# Saturation of a stress void in a finite blocked line

A metal line under tension can lower its stress, without any current, by taking up atoms from the surface of a void. We derive the length of such a void as a function of time when the far end of the line is blocked. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

The line occupies $0\le x\le L$ and has a uniform cross-section $A$. The stress $\sigma(x,t)$ is the mean of the three normal stresses, averaged over the cross-section and positive in tension. The results hold under the following premises.

1. The line is free of stress at a temperature $T_0$. It is cooled to $T$ at $t=0$, before any atom has moved, and stays at $T$. No current flows.
2. The metal and its encapsulation are linearly elastic, and the metal has the larger thermal expansion coefficient. The metal neither slides along the walls nor leaves them, and each thin slice responds to its own stress independently of the others.
3. Atoms of volume $\Omega$ diffuse along the line with a constant effective diffusivity $D$, averaged over the cross-section. Their chemical potential is $\mu=\mu_0-\Omega\sigma$ with constant $\mu_0$. Atoms that accumulate in a slice are built into the solid there.
4. A void of zero initial volume lies at $x=0$ and holds the stress on its face at zero. Each atom that leaves the face adds $\Omega$ to the void volume $V$. The void length is defined as $\ell=V/A$.
5. No atoms cross the side walls or the barrier at $x=L$.
6. We work to first order in the strains. The number density of atoms is then $1/\Omega$, and the void condition is applied at the fixed position $x=0$.

## 2. Stress and added volume

Let $\theta(x,t)$ be the volume of atoms added to a slice per unit volume of the slice, and let $\Delta T=T_0-T$.

> **Predict.** Does adding atoms to a confined slice raise or lower its tension?

The volume strain of the metal has an elastic part, a part from the added atoms and a thermal part. The cavity that holds the metal contracts thermally and is pulled inward by the tension. By premise 2 the two volume strains are equal:

$$\frac{\sigma}{K}+\theta-3\alpha_m\Delta T=-\frac{\sigma}{K_w}-3\alpha_w\Delta T .$$

Here $K$ is the bulk modulus of the metal, $K_w$ is the stiffness of the cavity against volume change, and $\alpha_m$ and $\alpha_w$ are the linear expansion coefficients of metal and cavity. Solving for the stress gives

$$\sigma=\sigma_0-B\theta,\qquad \frac1B=\frac1K+\frac1{K_w},\qquad \sigma_0=3B(\alpha_m-\alpha_w)\Delta T. \tag{1}$$

Added atoms lower the tension, in proportion to the effective modulus $B$. Since $\theta=0$ at $t=0$, the line starts with the uniform tension $\sigma_0>0$.

## 3. The equation of motion

> **Predict.** Do atoms move toward the void or away from it?

By the Einstein relation the mobility of an atom is $D/k_BT$, where $k_B$ is Boltzmann's constant. The flux $J$, counted in atoms per unit area and time along $+x$, is the product of number density, mobility and force:

$$J=\frac1\Omega\,\frac{D}{k_BT}\left(-\frac{\partial\mu}{\partial x}\right)=\frac{D}{k_BT}\frac{\partial\sigma}{\partial x}. \tag{2}$$

Atoms move toward higher tension, so they leave the stress-free void face and enter the line. Conservation of atoms requires

$$\frac{\partial\theta}{\partial t}=-\Omega\frac{\partial J}{\partial x}. \tag{3}$$

Differentiating (1) in time and inserting (3) and (2) gives a diffusion equation for the stress:

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}. \tag{4}$$

The coefficient $\kappa$ is the stress diffusivity. The void fixes the stress at one end. The barrier fixes $J=0$, and hence the stress gradient, at the other:

$$\sigma(0,t)=0,\qquad \frac{\partial\sigma}{\partial x}(L,t)=0,\qquad \sigma(x,0)=\sigma_0 . \tag{5}$$

## 4. From stress to void length

> **Predict.** Can you find the final void length without solving (4)?

Premise 4 gives $d\ell/dt=\Omega J(0,t)$. Integrating (3) over the line, with $J(L,t)=0$, shows that $\int_0^L\theta\,dx$ grows at the same rate. Both quantities start at zero, so they are equal, and (1) gives

$$\ell(t)=\frac1B\int_0^L\left[\sigma_0-\sigma(x,t)\right]dx. \tag{6}$$

A steady solution of (4) is linear in $x$. The barrier makes its slope zero and the void makes its value zero. The steady state therefore has $\sigma=0$ throughout, and its void length is

$$\ell_\infty=\frac{\sigma_0L}{B}=3(\alpha_m-\alpha_w)\Delta T\,L. \tag{7}$$

The modulus cancels: at fixed thermal mismatch, a stiffer encapsulation raises the initial stress and leaves the final void unchanged.

## 5. The relaxation modes

> **Predict.** What fraction of a wavelength of the slowest mode fits between void and barrier?

Insert $\sigma=X(x)e^{-\kappa\lambda t}$ into (4). Then $X''=-\lambda X$, with $X(0)=0$ and $X'(L)=0$. Multiplying by $X$ and integrating by parts gives

$$\lambda\int_0^LX^2dx=\int_0^L(X')^2dx .$$

The right side is positive, because a constant $X$ with $X(0)=0$ would vanish everywhere. We may thus write $\lambda=q^2$ with $q>0$. The void condition selects $X=\sin qx$, and the barrier condition demands $\cos qL=0$. Hence

$$q_m=\frac{m\pi}{2L},\qquad m=1,3,5,\dots$$

The slowest mode fits a quarter wavelength into the line. Mode $m$ decays at the rate $\kappa q_m^2=m^2/\tau$, where

$$\boxed{\tau=\frac{4L^2}{\pi^2\kappa}} \tag{8}$$

is the longest relaxation time.

By the Sturm–Liouville theorem these modes are orthogonal and complete on $0\le x\le L$. Since $\cos(m\pi/2)=0$ and $\sin m\pi=0$ for odd $m$,

$$\int_0^L\sin q_mx\,dx=\frac{2L}{m\pi},\qquad \int_0^L\sin^2q_mx\,dx=\frac L2 . \tag{9}$$

The coefficient of mode $m$ in the uniform initial stress is $\sigma_0$ times the ratio of these integrals, namely $4\sigma_0/m\pi$. Therefore

$$\sigma(x,t)=\frac{4\sigma_0}{\pi}\sum_{m\ \mathrm{odd}}\frac1m\,\sin\!\left(\frac{m\pi x}{2L}\right)e^{-m^2t/\tau}, \tag{10}$$

where the sum runs over positive odd $m$. For times from any $t_1>0$ onward, the exponentials make this series and its derivatives converge uniformly, which justifies operating on it term by term.

The solution is unique. The difference $w$ of two solutions of (4) and (5) starts at zero and obeys $\frac{d}{dt}\int_0^L w^2dx=-2\kappa\int_0^L(\partial w/\partial x)^2dx\le0$, so it stays zero.

## 6. The growth law

> **Predict.** The stress amplitudes fall as $1/m$. How do the amplitudes in the void length fall?

Insert (10) into (6). The first integral in (9) supplies a second factor $1/m$, so mode $m$ contributes $(4\sigma_0/m\pi)(2L/m\pi)=8\sigma_0L/m^2\pi^2$, times its exponential, to the integrated stress. The result is

$$\boxed{\ell(t)=\frac{\sigma_0L}{B}\left[1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\exp\!\left(-\frac{m^2\pi^2\kappa t}{4L^2}\right)\right]} \tag{11}$$

At $t=0$ the sum is $\sum_{m\ \mathrm{odd}}m^{-2}=\pi^2/8$, so $\ell(0)=0$. As $t\to\infty$ the sum vanishes and (7) is recovered. The growth rate is

$$\frac{d\ell}{dt}=\frac{2\kappa\sigma_0}{BL}\sum_{m\ \mathrm{odd}}e^{-m^2t/\tau}, \tag{12}$$

which equals $\Omega J(0,t)$ evaluated from (2) and (10). Every term is positive and decreasing. The void therefore grows ever more slowly and approaches $\ell_\infty$ from below.

## 7. Late and early times

Keeping the slowest mode of (11) defines

$$\ell_{\mathrm{late}}=\ell_\infty\left(1-\frac{8}{\pi^2}e^{-t/\tau}\right). \tag{13}$$

The omitted terms have positive weights that sum to $1-8/\pi^2$, and each decays at least as fast as $e^{-9t/\tau}$. Thus

$$0<\ell_{\mathrm{late}}-\ell\le\ell_\infty\left(1-\frac{8}{\pi^2}\right)e^{-9t/\tau}.$$

> **Predict.** Does the early growth depend on $L$?

The Poisson summation formula, applied to the Gaussian in (12), gives

$$\sum_{m\ \mathrm{odd}}e^{-m^2t/\tau}=\frac{L}{2\sqrt{\pi\kappa t}}\left[1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2L^2/\kappa t}\right].$$

Replacing the bracket by 1 and integrating (12) from zero defines

$$\ell_{\mathrm{early}}=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}. \tag{14}$$

The series in the bracket alternates with decreasing terms. At all times up to $t$ the bracket therefore lies between $1-2e^{-L^2/\kappa t}$ and 1, and so does the ratio $\ell/\ell_{\mathrm{early}}$. For $\kappa t\ll L^2$ the void grows as $\sqrt t$, independently of $L$. The barrier sets the end of the growth: doubling $L$ doubles $\ell_\infty$ and quadruples $\tau$.

Where does each limiting form describe the void? The plot shows the full series (11) with $\ell_{\mathrm{early}}$ and $\ell_{\mathrm{late}}$, as $\ell/\ell_\infty$ against $t/\tau$, so that the curves are the same for every line. The early form follows the series up to about $t=\tau/2$ and then rises past $\ell_\infty$, while the late form starts too high, at $1-8/\pi^2$, and follows the series from about $t=\tau/2$ onward.

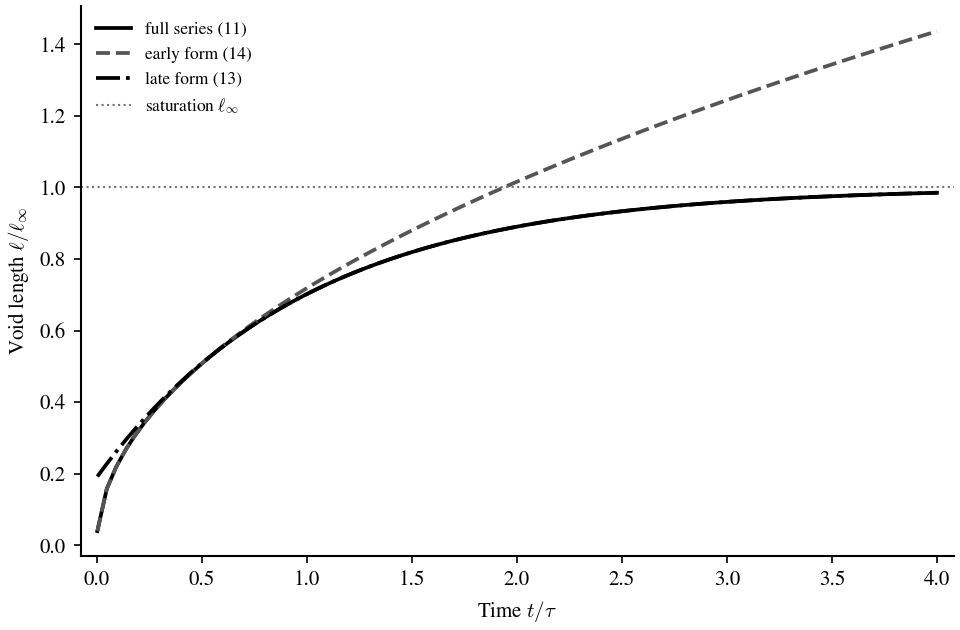

## 8. Numerical illustration

Take a Cu segment with $L$ = 20 µm at 200 °C, that is, $T$ = 473.15 K.

For a cubic crystal, adding the three normal components of Hooke's law gives $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values listed by Blaschke are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, so $K$ = 137 GPa. The compiled expansion coefficient from Kaye and Laby Online (NPL) is $\alpha_m$ = 16.5 ppm/K. We assume that these values hold unchanged up to $T_0$.

The remaining parameters are assumed, so the results belong to this model line:

- stress-free temperature: 350 °C
- cavity stiffness: $K_w$ = 40 GPa
- cavity expansion coefficient: $\alpha_w$ = 3 ppm/K
- atomic volume: $\Omega$ = 0.012 nm³
- effective diffusivity: $D$ = 10 nm²/s
- void length at which the line counts as failed: $\ell_c$ = 100 nm

Equation (1) gives $B$ = 31.0 GPa and $\sigma_0$ = 188 MPa. Equation (4) gives $\kappa$ = 569 nm²/s. By (7) the void saturates at $\ell_\infty$ = 121.5 nm, which is 0.61 % of the segment. By (8) the longest relaxation time is $\tau$ = 79.2 h.

| $t/\tau$ | $t$ (h) | $\ell$ from (11) (nm) | $\ell_{\mathrm{early}}$ (nm) | $\ell_{\mathrm{late}}$ (nm) |
|---|---|---|---|---|
| 1/10 | 7.92 | 27.6 | 27.6 | 32.4 |
| 1/2 | 39.6 | 61.6 | 61.7 | 61.8 |
| 1 | 79.2 | 85.3 | 87.3 | 85.3 |
| 2 | 158 | 108.2 | 123.4 | 108.2 |
| 4 | 317 | 119.7 | 174.6 | 119.7 |

> **Predict.** Does this segment fail, and would a shorter one?

Since $\ell_\infty>\ell_c$, the segment fails. Solving (11) for $\ell=\ell_c$ gives a failure time of 121 h. Inverting the one-mode form (13) gives

$$t_c=\tau\ln\frac{8}{\pi^2\left(1-\ell_c/\ell_\infty\right)},$$

which evaluates to 121 h. Because $\ell$ stays below $\sigma_0L/B$, a segment with $L\le B\ell_c/\sigma_0$ does not reach the failure length at any finite time. For the model line this limiting length is 16.5 µm.